# The cubic-logarithm capacity of an RC wire, read backwards

> A matched wire of total resistance $R$ and total capacitance $C$ has the power gain $\exp(-\sqrt{4\pi fRC})$ at frequency $f$. If the ratio of transmitted to noise spectral density has a flat value $G\gg1$, the capacity in bits per unit time is
> $$K\approx\frac{(\ln G)^3}{12\pi\ln 2\;RC},\tag{1}$$
> and at fixed $G$ it is proportional to the inverse square of the length.

### At "wire": the readings and the unknowns

A model metal line stands for an aluminium wire among switching neighbours. No property of aluminium enters, and every result belongs to the model. The capacities in the table were made for the exercise and are rounded like measured data. Each has an independent relative standard error $\sigma$ of 1 %.

The level is the transmitted spectral density relative to that of reading 1. The neighbours keep their activity when the level changes, so readings 1 to 3 share the same noise. Both wires have the same resistance and capacitance per length. Lengths and levels count as free of error unless stated otherwise.

| Reading | Length (mm) | Level (dB) | Capacity (Gbit/s) |
|---|---|---|---|
| 1 | 5 | 0 | 9.58 |
| 2 | 5 | 15 | 32.0 |
| 3 | 5 | 30 | 76.2 |
| 4 | 10 | 30 | 16.2 |

Wanted are the product $RC$ of the shorter wire, the ratio $G$ in reading 1, and the noise on the longer wire relative to that on the shorter, each with its error.

### At "matched": where the power gain comes from

Take a uniform line of length $\ell$ with frequency-independent resistance $r$ and capacitance $c$ per length, without inductance or leakage. Put $\tau=RC=rc\ell^2$. For the time dependence $e^{2\pi ift}$ with $f>0$, the voltage and current amplitudes obey $dV/dx=-rI$ and $dI/dx=-2\pi ifcV$. Hence

$$\frac{d^2V}{dx^2}=\gamma^2V,\qquad \gamma=(1+i)\sqrt{\pi frc}.$$

Matched means that the load equals $Z_0=r/\gamma$ at every frequency. Then $V=V(0)e^{-\gamma x}$ and $I=V/Z_0$ along the whole line. The mean power passing the point $x$ is $\tfrac12|V|^2\,\mathrm{Re}(1/Z_0)$. The impedance factor is the same at both ends and cancels from the ratio of output to input power:

$$\frac{P(\ell)}{P(0)}=e^{-2\ell\,\mathrm{Re}\,\gamma}=e^{-\sqrt{4\pi f\tau}}.\tag{2}$$

The 4 under the root is the square of the 2 that turns amplitude into power.

### At "capacity": the noise and the constraint

Crosstalk is modelled as stationary Gaussian noise added at the receiver, independent of the signal, with a one-sided spectral density $N$ that does not depend on frequency. The one-sided density of the power sent into the line may not exceed $S$ at any frequency, and $G=S/N$. Shannon's rate for a linear Gaussian channel grows with the signal density at each frequency, so the best choice is $S$ throughout:

$$K=\int_0^\infty\log_2\!\left(1+Ge^{-\sqrt{4\pi f\tau}}\right)df.$$

Put $L=\ln G$ and $u=\sqrt{4\pi f\tau}$, so that $df=u\,du/(2\pi\tau)$. Then

$$K=\frac{F(L)}{2\pi\ln2\;\tau},\qquad F(L)=\int_0^\infty u\ln\!\left(1+e^{L-u}\right)du.\tag{3}$$

The constraint is on the density, and a flat density over all frequencies has infinite total power. Since $\ln(1+z)<z$ for $z>0$, however, cutting the spectrum off at $u=U$ removes less than $(U+1)e^{L-U}$ from $F$. Signals of finite power therefore approach (3) as closely as desired.

### At "$G\gg1$": the cube and what stands beside it

For $L>0$ split the logarithm as

$$\ln\!\left(1+e^{L-u}\right)=\max(L-u,0)+\ln\!\left(1+e^{-|u-L|}\right).$$

The first part contributes $\int_0^Lu(L-u)\,du=L^3/6$ to $F$. In the second, extend the integral to all real $u$ and write $u=L+v$. The term odd in $v$ vanishes, and $\int_0^\infty\ln(1+e^{-v})\,dv=\pi^2/12$ leaves $\pi^2L/6$. Taking away the added range $u<0$, where the integrand is negative, adds $F(-L)$. Thus

$$F(L)=\frac{L^3}{6}+\frac{\pi^2L}{6}+F(-L),\qquad 0<F(-L)<e^{-L}.\tag{4}$$

The first term, inserted in (3), is (1). It can be written $K\approx f_c\cdot\tfrac13\log_2G$, where $f_c=L^2/(4\pi\tau)$ is the frequency at which the received signal density equals the noise density. Two powers of the logarithm come from this bandwidth and the third from the mean number of bits per unit bandwidth.

The second term is $\pi^2/L^2$ times the first, so the condition for (1) is $(\ln G)^2\gg\pi^2$. This fraction falls to one part in a hundred at $L=10\pi$, a density ratio of 136 dB.

### At "$\ln G$": whether two readings fix two parameters

Let $L_j$ be the value of $L$ in reading $j$. A level step of $D$ decibels raises $L$ by $D\ln10/10$, so $\Delta=L_3-L_1$ is known and equals 6.908. The time $\tau$ cancels from the ratio

$$\frac{K_3}{K_1}=\frac{F(L_1+\Delta)}{F(L_1)}.\tag{5}$$

To see that (5) has at most one root, define $n=1/(e^{u-L}+1)$. Differentiating (3) gives $F'=\int_0^\infty un\,du$, and integrating (3) by parts gives $F=\tfrac12\int_0^\infty u^2n\,du$. The sensitivity of $\ln K$ to $L$ is therefore

$$s(L)=\frac{F'}{F}=2\left\langle\frac1u\right\rangle,$$

where the average has the normalised weight $u^2n$. Because $\partial n/\partial L=n(1-n)$,

$$\frac{ds}{dL}=2\left[\left\langle\frac{1-n}{u}\right\rangle-\left\langle\frac1u\right\rangle\langle1-n\rangle\right]<0.$$

The bracket is the covariance of a falling and a rising function of $u$, which is negative by Chebyshev's integral inequality.

The logarithm of the right side of (5) is the integral of $s$ from $L_1$ to $L_1+\Delta$, so it falls strictly as $L_1$ rises. For $L_1\to-\infty$, $F(L_1)$ behaves as $e^{L_1}$ and the ratio tends to $e^\Delta$. For $L_1\to+\infty$ it tends to 1 by (4). There is thus one solution whenever $1<K_3/K_1<e^\Delta$.

### At "$RC$": the inferred values

The measured ratio is 7.95, which lies in that interval. Solving (5) numerically gives $L_1$ = 6.20, so that $G$ in reading 1 is 490, or 26.9 dB. It follows that $L_3$ = 13.11. Equation (3) then yields

$$\tau=\frac{F(L_1)}{2\pi\ln2\;K_1},$$

which is 1.20 ns. The product $rc=\tau/\ell^2$ is 47.8 ps/mm², and the frequency $f_c$ in reading 3 is 11.4 GHz.

Equation (3) contains $r$ and $c$ through their product, so further capacity readings cannot separate them. A capacitance reading of 0.20 pF/mm, also made for the exercise, does so and gives $r$ = 239 Ω/mm.

### At the inferred values: how the errors carry through

Let $\varepsilon_j$ be the error in $\ln K_j$ and write $s_j=s(L_j)$. All errors are treated to first order. By (3), the fitted parameters shift so that

$$\varepsilon_j=s_j\,\delta L-\delta\ln\tau,\qquad j=1,3,$$

with the same $\delta L$ in both equations because $\Delta$ is fixed. The solution is

$$\delta L=\frac{\varepsilon_1-\varepsilon_3}{s_1-s_3},\qquad \delta\ln\tau=\frac{s_3\varepsilon_1-s_1\varepsilon_3}{s_1-s_3}.\tag{6}$$

For independent errors of size $\sigma$, the standard errors and the correlation coefficient $\rho$ are

$$\sigma_L=\frac{\sqrt2\,\sigma}{s_1-s_3},\qquad \frac{\sigma_\tau}{\tau}=\frac{\sigma\sqrt{s_1^2+s_3^2}}{s_1-s_3},\qquad \rho=\frac{s_1+s_3}{\sqrt{2(s_1^2+s_3^2)}}.$$

Here $s_1$ = 0.418 and $s_3$ = 0.221. Then $\sigma_L$ = 0.072, which is 0.31 dB in $G$. The relative error of $\tau$ is 2.4 %, and $\rho$ = 0.96. The correlation is positive because a larger $G$ raises the capacity and a larger $\tau$ lowers it, so the two can compensate. An independent error of 2 % in the capacitance reading adds in quadrature and gives $r$ an error of 3.1 %.

For large $L$, (4) gives $s\approx3/L$, and (6) becomes

$$\delta L\approx\frac{L_1L_3}{3\Delta}(\varepsilon_1-\varepsilon_3),\qquad \delta\ln\tau\approx\frac{L_1\varepsilon_1-L_3\varepsilon_3}{\Delta}.\tag{7}$$

In this limit an error $\varepsilon_j$ enters $\ln\tau$ with a factor of size $L_j/\Delta$, and $L$ with a factor of size $L_1L_3/(3\Delta)$. With a step of 3 dB in place of 30 dB, the same $L_1$ and $\sigma$ would give, by (6), an error of 17 % in $\tau$.

Two calibration errors follow from (6) as well. A common scale error, $\varepsilon_1=\varepsilon_3=\varepsilon$, leaves $L_1$ unchanged and shifts $\ln\tau$ by $-\varepsilon$. Using a step that is too large by $\delta\Delta$ acts like $\varepsilon_3=-s_3\,\delta\Delta$ and shifts $\ln\tau$ by $s_1s_3\,\delta\Delta/(s_1-s_3)$. For a step overstated by 0.1 dB, $\tau$ comes out too large by 1.1 %.

### At reading 2: a test of the fit

Reading 2 has not been used. The fitted model predicts 31.8 Gbit/s for it. By (6), the logarithm of this prediction has the error

$$s_2\,\delta L-\delta\ln\tau=w\varepsilon_1+(1-w)\varepsilon_3,\qquad w=\frac{s_2-s_3}{s_1-s_3}.$$

Since $s$ falls with $L$, the weight lies between 0 and 1; here $w$ = 0.356. The prediction has the relative standard error $\sigma\sqrt{w^2+(1-w)^2}$, or 0.74 %. This is smaller than the error of $\tau$, because the correlated shifts of the two parameters partly cancel.

The residual, the logarithm of reading over prediction, is 0.53 %. Its standard error, which includes that of reading 2, is $\sigma\sqrt{1+w^2+(1-w)^2}$, or 1.2 %. The reading agrees with the model within one standard error.

### At "$\approx$": the price of inverting the cube alone

According to (1), $K^{1/3}$ is linear in the level. Readings 1 and 3 then give the estimates

$$\tilde L_1=\frac{\Delta}{(K_3/K_1)^{1/3}-1},\qquad \tilde\tau=\frac{\tilde L_1^3}{12\pi\ln2\;K_1},$$

with the values 6.93 and 1.33 ns. These exceed the solution of (5) and (3) by 0.74 in $L_1$ and by 0.11 in $\ln\tau$, that is, by 10.3 and 4.5 standard errors.

The error formulas explain the shifts. Seen from (1), data that obey (3) carry the errors $\varepsilon_j=\ln[6F(L_j)/L_j^3]\approx\pi^2/L_j^2$. Inserting these in (7) gives, to leading order for large $L$,

$$\tilde L_1-L_1\approx\frac{\pi^2}{3}\left(\frac1{L_1}+\frac1{L_3}\right),\qquad \ln\frac{\tilde\tau}{\tau}\approx\frac{\pi^2}{L_1L_3}.$$

These expressions evaluate to 0.78 and 0.12. Neither contains $\sigma$, so averaging repeated readings does not reduce the shifts.

Reading 2 does not reveal them. The cubic fit predicts 32.2 Gbit/s, and its residual of −0.65 % is smaller in size than $\sigma$. The three readings fit a straight line in $K^{1/3}$ within their errors, although the parameters of that line are off by more than four standard errors.

The cube root of the capacity is plotted against the level for the shorter wire, from (3) and from (1) with the same $L_1$ = 6.20 and $\tau$ = 1.20 ns, and from the cubic fit. Over the range of the readings the cubic fit can hardly be told from the full result, while (1) with the inferred parameters lies below both. The fitted line reaches zero at -30.1 dB, whereas $G=1$ lies at -26.9 dB; this gap is the shift in $L_1$, expressed in decibels.

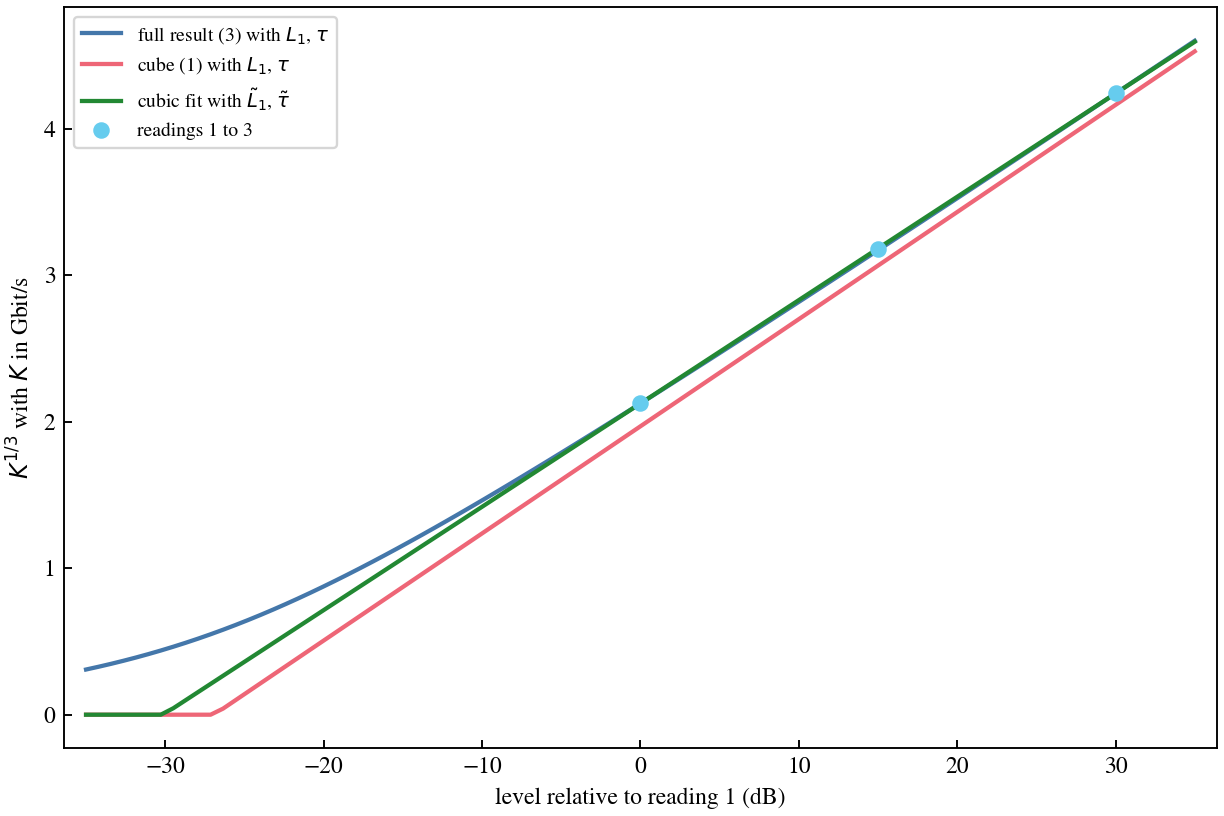

### At "inverse square of the length": the condition of fixed $G$

At fixed $G$, (3) gives $K\propto1/\tau\propto1/\ell^2$ for any value of $G$. Let $\lambda$ be the ratio of the two lengths, here 2. With unchanged noise, reading 4 would be $K_3/\lambda^2$, or 19.05 Gbit/s. The actual reading is lower by 11 standard errors of the comparison, whose relative error is $\sqrt2\,\sigma$. Within the model, the longer wire therefore has a different noise density $N'$.

As $F$ rises strictly with $L$, the equation

$$F(L_4)=\frac{\lambda^2K_4}{K_3}\,F(L_3)\tag{8}$$

fixes $L_4$, with the result 12.39. Readings 3 and 4 have the same transmitted density, so $y=L_3-L_4=\ln(N'/N)$.

Varying (8) gives $s_4\,\delta L_4=\varepsilon_4-\varepsilon_3+s_3\,\delta L$. Together with (6),

$$\delta y=b\,\varepsilon_1+\left(\frac1{s_4}-b\right)\varepsilon_3-\frac{\varepsilon_4}{s_4},\qquad b=\frac{1-s_3/s_4}{s_1-s_3}.$$

The three coefficients sum to zero, so a common scale error drops out. Their squares add to $\sigma_y^2/\sigma^2$. With $s_4$ = 0.232 and $b$ = 0.256, the noise ratio is $N'/N$ = 2.05 ± 0.12.

If the noise is assumed to follow a power law $N\propto\ell^p$, then $p=y/\ln\lambda$ = 1.03 ± 0.09. This agrees within one standard error with a crosstalk power proportional to the length. Under that law $dL/d\ln\ell=-p$, and (3) gives, at fixed transmitted density,

$$\frac{d\ln K}{d\ln\ell}=-2-p\,s(L).$$

The first term comes from diffusion along the wire and the second from the growth of the noise. For the model line at reading 3 the exponent is −2.23.